\paragraph{What is claimed, and in which conventions.}
SI units are used, $e>0$ is the elementary charge, an electron carries $-e$, $B>0$ is the magnitude of a field normal to the layer, $\sigma$ is the sheet conductivity and $\psi$ is the digamma function. With the phase-breaking time $\tau_\phi$ and the diffusion constant $D$, the phase-breaking length is defined by $L_\phi^2=D\tau_\phi$. The interference part of the conductivity then changes with field as
\begin{equation}
\Delta\sigma(B)=\frac{e^2}{2\pi^2\hbar}\left[\psi\!\left(\frac12+\frac{B_\phi}{B}\right)-\ln\frac{B_\phi}{B}\right],\qquad B_\phi=\frac{\hbar}{4eL_\phi^2},
\label{main}
\end{equation}
and for $B\ll B_\phi$ it starts as
\begin{equation}
\Delta\sigma(B)\simeq\frac{e^2}{48\pi^2\hbar}\left(\frac{B}{B_\phi}\right)^2 .
\label{low}
\end{equation}

\paragraph{The premises.}
(i) One subband is occupied, with one valley combination, an isotropic mass $m$ and two spin states. (ii) The disorder potential is Gaussian and short-ranged, $\langle U(\mathbf r)U(\mathbf r')\rangle=u_0\,\delta(\mathbf r-\mathbf r')$, and conserves spin; the spin-orbit scattering rate is set to zero. (iii) With the elastic time $\tau$ and the mean free path $l=v_F\tau$, the layer satisfies $k_Fl\gg1$ and $\tau_\phi\gg\tau$. (iv) The field satisfies $\omega_c\tau\ll1$ and $B\ll B_{\rm tr}$, where $\omega_c=eB/m$ and $B_{\rm tr}=\hbar/(4eD\tau)$. (v) Interactions enter through $\tau_\phi$ alone. Leading order in these small quantities is kept throughout.

\paragraph{Where the conductivity correction comes from.}
Let $\nu=m/(2\pi\hbar^2)$ be the density of states per spin and area. The averaged Green functions are $G^{R,A}(\mathbf k)=(E_F-\varepsilon_k\pm i\hbar/2\tau)^{-1}$, with $\hbar/2\tau=\pi\nu u_0$ in the Born approximation. For one spin and area $\mathcal A$, the retarded-advanced part of the Kubo formula is
\begin{equation}
\sigma_1=\frac{\hbar e^2}{2\pi\mathcal A}\sum_{\mathbf k\mathbf k'}v_x(\mathbf k)\,v_x(\mathbf k')\,\langle G^R(\mathbf k,\mathbf k')\,G^A(\mathbf k',\mathbf k)\rangle .
\end{equation}
Without correlations between the two Green functions, $\int d\varepsilon\,|G|^2=2\pi\tau/\hbar$ gives $\sigma_1=e^2\nu D$ with $D=v_F^2\tau/2$. This is the Drude value and fixes the prefactor.

The interference correction comes from the maximally crossed impurity lines. They form a vertex $\Gamma(\mathbf Q)$ that depends on $\mathbf Q=\mathbf k+\mathbf k'$ and is largest at small $\mathbf Q$.

\paragraph{Where the minus sign comes from.}
At small $\mathbf Q$ the outgoing momentum is $\mathbf k'=-\mathbf k$, so $v_x(\mathbf k')=-v_x(\mathbf k)$. The factor that multiplies $\Gamma$ is
\begin{equation}
J=-\nu\,\frac{v_F^2}{2}\int_{-\infty}^{\infty}\frac{d\varepsilon}{[\varepsilon^2+(\hbar/2\tau)^2]^2}
=-\frac{4\pi\nu D\tau^2}{\hbar^3},
\end{equation}
because $\int d\varepsilon\,(\varepsilon^2+a^2)^{-2}=\pi/(2a^3)$. Diagrams with one more impurity line between two retarded or two advanced functions contain a sum of $v_x(\mathbf k)$ times a function that is even in $\mathbf k$ at $\mathbf Q=0$. That sum vanishes, so $J$ needs no dressing at this order.

\paragraph{Why the crossed lines describe diffusion.}
Turn the advanced line around: the crossed lines become a ladder. One step of it, from $\mathbf r'$ to $\mathbf r$, has the weight $u_0\,G^R(\mathbf r,\mathbf r')\,G^A(\mathbf r,\mathbf r')$. At zero field this is $u_0|G^R|^2$. For $k_F\rho\gg1$, with $\rho=|\mathbf r-\mathbf r'|$, the two-dimensional Green function gives
\begin{equation}
u_0|G^R|^2=\frac{\hbar^3}{m\tau}\,\frac{m^2}{2\pi\hbar^4k_F\rho}\,e^{-\rho/l}=\frac{e^{-\rho/l}}{2\pi\rho\,l}.
\end{equation}
This is a normalised distribution of steps in the plane, with mean square
\begin{equation}
\langle\rho^2\rangle=\int_0^\infty \rho^2\,\frac{e^{-\rho/l}}{l}\,d\rho=2l^2 .
\end{equation}

\paragraph{Why the charge is doubled.}
In a vector potential $\mathbf A$, and for $\omega_c\tau\ll1$, each Green function from $\mathbf r'$ to $\mathbf r$ gains the phase factor $\exp[-(ie/\hbar)\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l]$ along the straight step. Both functions in the ladder step run from $\mathbf r'$ to $\mathbf r$, so their phases add. With $\mathbf r'=\mathbf r+\boldsymbol\rho$, the step acts on a function $g$ as a translation with a phase:
\begin{equation}
e^{(2ie/\hbar)\int_0^1\mathbf A(\mathbf r+\lambda\boldsymbol\rho)\cdot\boldsymbol\rho\,d\lambda}\,g(\mathbf r+\boldsymbol\rho)=e^{i\boldsymbol\rho\cdot\mathbf Q}g(\mathbf r),\qquad
\mathbf Q=-i\nabla+\frac{2e}{\hbar}\mathbf A .
\end{equation}
Expand to second order and average over the directions of $\boldsymbol\rho$. The linear term and the mixed terms vanish, and the step operator becomes
\begin{equation}
K=1-\tfrac14\langle\rho^2\rangle Q^2=1-\tfrac12l^2Q^2=1-\tau DQ^2 .
\end{equation}

Phase breaking multiplies a path of duration $t$ by $e^{-t/\tau_\phi}$. Averaged over the exponential distribution of free times, one step gains the factor $(1+\tau/\tau_\phi)^{-1}\simeq1-\tau/\tau_\phi$. Summing the ladder as a geometric series gives
\begin{equation}
\Gamma=\frac{u_0}{1-K}=\frac{\hbar}{2\pi\nu\tau^2}\,C,\qquad C=\frac{1}{DQ^2+1/\tau_\phi}.
\end{equation}
The series starts here with the term $K^0$, which the crossed diagrams lack. That term does not depend on the field and cancels in $\Delta\sigma$.

\paragraph{Collecting the prefactor.}
The two spins contribute equally and independently. With $C(\mathbf r,\mathbf r)$ the kernel of $C$ at coinciding points,
\begin{equation}
\delta\sigma=2\,\frac{\hbar e^2}{2\pi}\,J\,\frac{\hbar}{2\pi\nu\tau^2}\,C(\mathbf r,\mathbf r)
=-\frac{2e^2D}{\pi\hbar}\,C(\mathbf r,\mathbf r).
\label{dsig}
\end{equation}
The density of states and the elastic time have cancelled, except inside $D$.

\paragraph{The levels of the doubled charge.}
The components of $\mathbf Q$ obey $[Q_x,Q_y]=-2ieB/\hbar$. Hence $Q^2$ has the spectrum of an oscillator,
\begin{equation}
Q^2\;\rightarrow\;\frac{4eB}{\hbar}\left(n+\frac12\right),\qquad n=0,1,2,\dots
\end{equation}
To count the states, take $\mathbf A=(0,Bx)$ in a rectangle $L_x\times L_y$. A plane wave $e^{iqy}$ belongs to a state centred at $x_0=-\hbar q/(2eB)$. The allowed $q$ are spaced by $2\pi/L_y$, and $x_0$ must lie within $L_x$. Each level therefore holds $eB/(\pi\hbar)$ states per area. In a uniform field $C(\mathbf r,\mathbf r)$ does not depend on $\mathbf r$, so it equals the trace of $C$ per area.

\paragraph{Removing the divergence before it appears.}
At each field the sum over $n$ diverges logarithmically. Writing $C=\int_0^\infty dt\,e^{-t/\tau_\phi}e^{-DQ^2t}$ moves the difficulty to short times, where it cancels between the two fields. The trace of $e^{-DQ^2t}$ per area is a geometric series,
\begin{equation}
P_B(t)=\frac{eB}{\pi\hbar}\sum_{n=0}^{\infty}e^{-(4eBDt/\hbar)(n+1/2)}=\frac{eB}{2\pi\hbar\,\sinh(2eBDt/\hbar)},
\end{equation}
with the limit $P_0(t)=1/(4\pi Dt)$ for $B\to0$. Insert the difference $P_B-P_0$ in (\ref{dsig}) and substitute $s=4eBDt/\hbar$. With $b=B_\phi/B$ one has $t/\tau_\phi=bs$, and
\begin{equation}
\Delta\sigma=\frac{e^2}{2\pi^2\hbar}\,F(b),\qquad
F(b)=\int_0^\infty e^{-bs}f(s)\,ds,\qquad f(s)=\frac1s-\frac{1}{2\sinh(s/2)} .
\label{F}
\end{equation}
Since $f(s)\to s/24$ for $s\to0$, the integral converges and needs no cutoff.

\paragraph{The sign and an upper bound.}
From $\sinh x>x$ for $x>0$ follows $f>0$: the field raises the conductivity. Euler's product gives, for $x=s/2$,
\begin{equation}
\frac{x}{\sinh x}=\prod_{n=1}^{\infty}\left(1+\frac{x^2}{\pi^2n^2}\right)^{-1}\ge e^{-x^2/6}>1-\frac{x^2}{6},
\end{equation}
where $1+y\le e^y$ and $\sum_n n^{-2}=\pi^2/6$ were used. This is the same as $f(s)<s/24$, so
\begin{equation}
0<F(b)<\frac{1}{24\,b^2}.
\label{bound}
\end{equation}

\paragraph{How the digamma function enters.}
Differentiate $F$ and expand the hyperbolic sine again:
\begin{equation}
F'(b)=-\frac1b+\sum_{n=0}^{\infty}\int_0^\infty s\,e^{-(b+n+1/2)s}\,ds
=-\frac1b+\sum_{n=0}^{\infty}\frac{1}{(n+\frac12+b)^2}.
\end{equation}
The last sum is $\psi'(\frac12+b)$. Integration gives $F(b)=\psi(\frac12+b)-\ln b+\mathrm{const}$. For $b\to\infty$ the bound (\ref{bound}) forces $F\to0$, and $\psi(\frac12+b)-\ln b\to0$ as well. The constant is zero, and (\ref{F}) becomes (\ref{main}).

\paragraph{The low-field curvature.}
The function $f$ is analytic at $s=0$ and bounded for $s>0$, so Watson's lemma allows its Taylor series to be integrated term by term for large $b$:
\begin{equation}
f(s)=\frac{s}{24}-\frac{7s^3}{5760}+\dots,\qquad
F(b)=\frac{1}{24b^2}-\frac{7}{960b^4}+\dots
\label{series}
\end{equation}
The first term is (\ref{low}). In terms of the length, the curvature at zero field is
\begin{equation}
\kappa=\left.\frac{d^2\Delta\sigma}{dB^2}\right|_{B=0}=\frac{e^2}{24\pi^2\hbar B_\phi^2}=\frac{2e^4L_\phi^4}{3\pi^2\hbar^3}.
\label{kappa}
\end{equation}
A relative error in $\kappa$ thus enters $L_\phi$ with the weight $1/4$. If $\kappa$ is estimated as $2\Delta\sigma/B^2$ at one small field, (\ref{series}) makes it too small by the fraction $\frac{7}{40}(B/B_\phi)^2$, and $L_\phi$ too small by $\frac{7}{160}(B/B_\phi)^2$, to leading order.

\paragraph{What the short times contribute.}
Diffusion is not justified for $t<\tau$, that is, for $s<B/B_{\rm tr}$. By $0<f<s/24$, this range adds at most $\frac{1}{48}(B/B_{\rm tr})^2$ to $F$. Relative to the leading term of (\ref{series}), this is at most $\frac12(\tau/\tau_\phi)^2$.

\paragraph{What the temperature does besides setting $\tau_\phi$.}
At temperature $T$ the conductivity is averaged over energy $E$ with the weight $-\partial f_{\rm FD}/\partial E$, where $f_{\rm FD}$ is the Fermi function. For short-ranged disorder and constant $\nu$, $\tau$ does not depend on $E$, and $D=E\tau/m$. If $\tau_\phi$ is also taken as independent of $E$, then $\kappa\propto D^2\propto E^2$. Up to terms of order $e^{-E_F/k_BT}$, the chemical potential is $E_F$ and the average is
\begin{equation}
\frac{\langle E^2\rangle}{E_F^2}=1+\frac{\pi^2}{3}\left(\frac{k_BT}{E_F}\right)^2 .
\label{thermal}
\end{equation}

\paragraph{Numbers for an inversion layer at 1.5 K.}
Take a model Si MOSFET inversion layer that obeys the premises. Its assumed parameters are the electron density 10¹² cm$^{-2}$, the mass 0.2 $m_e$, the mobility $\mu=e\tau/m=$ 2000 cm$^2$/(V\,s) and the phase-breaking time 20 ps at this temperature. The results below belong to this model.

With two spin states, $E_F=\pi\hbar^2n_s/m=$ 12.0 meV, where $n_s$ is the density. The elastic time is $\tau=$ 0.227 ps, and $D=E_F\tau/m=$ 23.9 cm$^2$/s. The premises can be checked through $k_Fl=$ 8.27, $\tau_\phi/\tau=$ 87.9 and $B_{\rm tr}=$ 302 mT.

The phase-breaking length and field are
\begin{center}
$L_\phi=$ 219 nm, \qquad $B_\phi=$ 3.44 mT,
\end{center}
and (\ref{kappa}) gives $\kappa=$ 0.0870 S/T$^2$. The full formula (\ref{main}) and the parabola (\ref{low}) compare as follows.

\begin{center}
\begin{tabular}{cccc}
$B$ (mT) & $\Delta\sigma$, full (S) & $\Delta\sigma$, parabola (S) & full/parabola\\ \hline
1 & 4.29 × 10⁻⁸ & 4.35 × 10⁻⁸ & 0.986\\
3 & 3.52 × 10⁻⁷ & 3.91 × 10⁻⁷ & 0.899\\
10 & 2.46 × 10⁻⁶ & 4.35 × 10⁻⁶ & 0.565
\end{tabular}
\end{center}

The ratio stays below one, as (\ref{bound}) requires. At the largest field, $\omega_c\tau=\mu B=$ 0.00200.

The field $B$ is varied up to 10 mT in the plot of the full formula (\ref{main}) and the parabola (\ref{low}), with $n_s=$ 10¹² cm$^{-2}$, $m=$ 0.2 $m_e$, $\mu=$ 2000 cm$^2$/(V\,s) and $\tau_\phi=$ 20 ps held fixed. The curves merge at low field and separate as $B$ grows, with the full result always below the parabola. At $B=B_\phi$, marked by the vertical line, their ratio is 0.876.

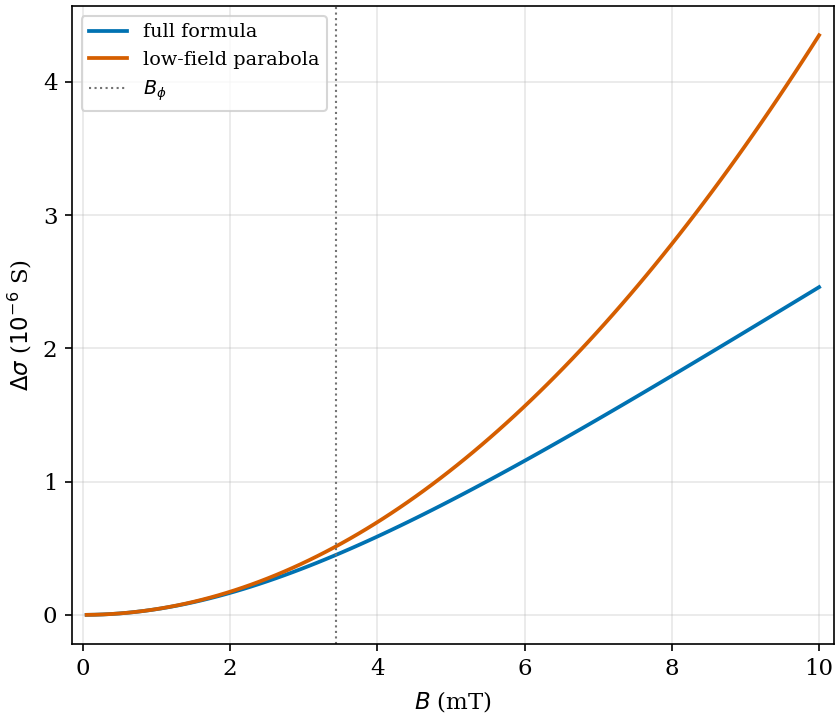

Three further quantities follow from the comments above. The thermal average (\ref{thermal}) raises $\kappa$ by the fraction 3.8 × 10⁻⁴. Times below $\tau$ supply at most the fraction 6.5 × 10⁻⁵ of the low-field signal. The classical Drude conductivity $\sigma_0/(1+\mu^2B^2)$, with $\sigma_0=n_se\mu$, changes by $-\sigma_0\mu^2B^2$ at low field; its magnitude is 2.9 × 10⁻⁴ times the parabola (\ref{low}). For this model layer the low-field curvature therefore measures $L_\phi$ through (\ref{kappa}).